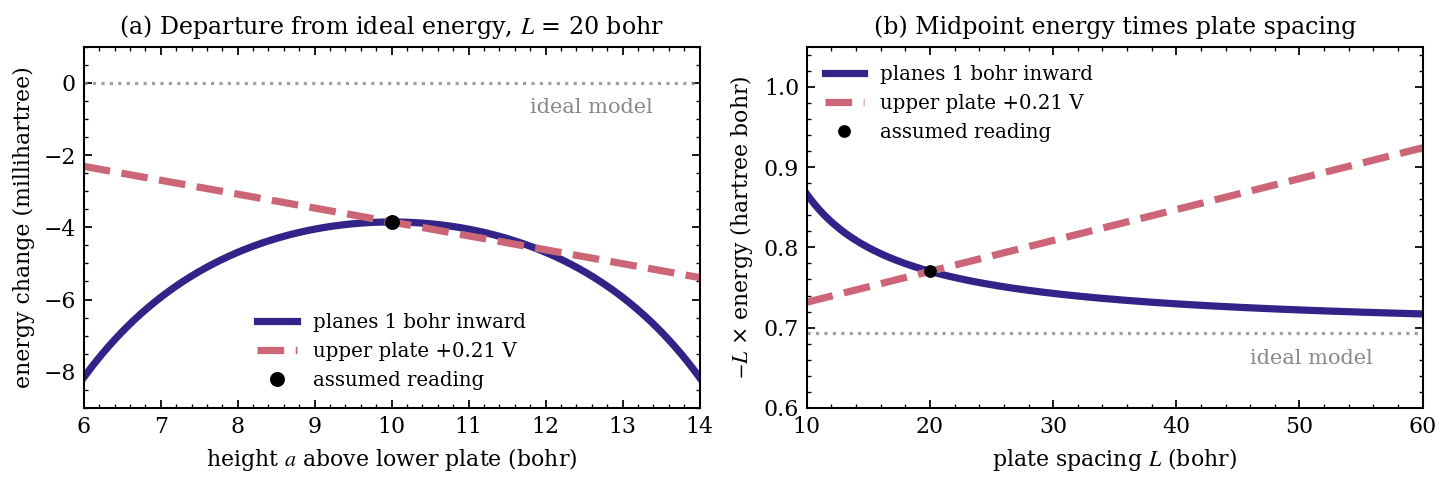

The energy of an electron between two metal electrodes helps set the barrier in a tunnel junction. Here a classical image-charge model holds the electron at rest between flat, perfectly screening plates. Suppose a reading gives the black dot, below the ideal energy. Either both screening planes lie 1 bohr inside the gap, or the upper plate sits at a small positive voltage, as can happen when two different metals are joined. The dot fits both.

A second reading should decide, but its place matters. In panel (a), find the other height where the curves meet: a reading there would be wasted.

A safer plan uses two heights equally far from the midpoint, such as 6 and 14 bohr. The ideal energy is the same at both, so it drops out of the difference. So does the effect of the planes, if both have moved equally. What remains is the effect of the voltage. If only the planes have moved, the two readings agree. If only the voltage is at work, the reading at 14 bohr is lower by about 3.1 millihartree, the fall of the dashed line. The test works without knowing how far the planes have moved.

Going closer to the plates would not help, since within a few bohr of a real metal the sharp-plane model fails.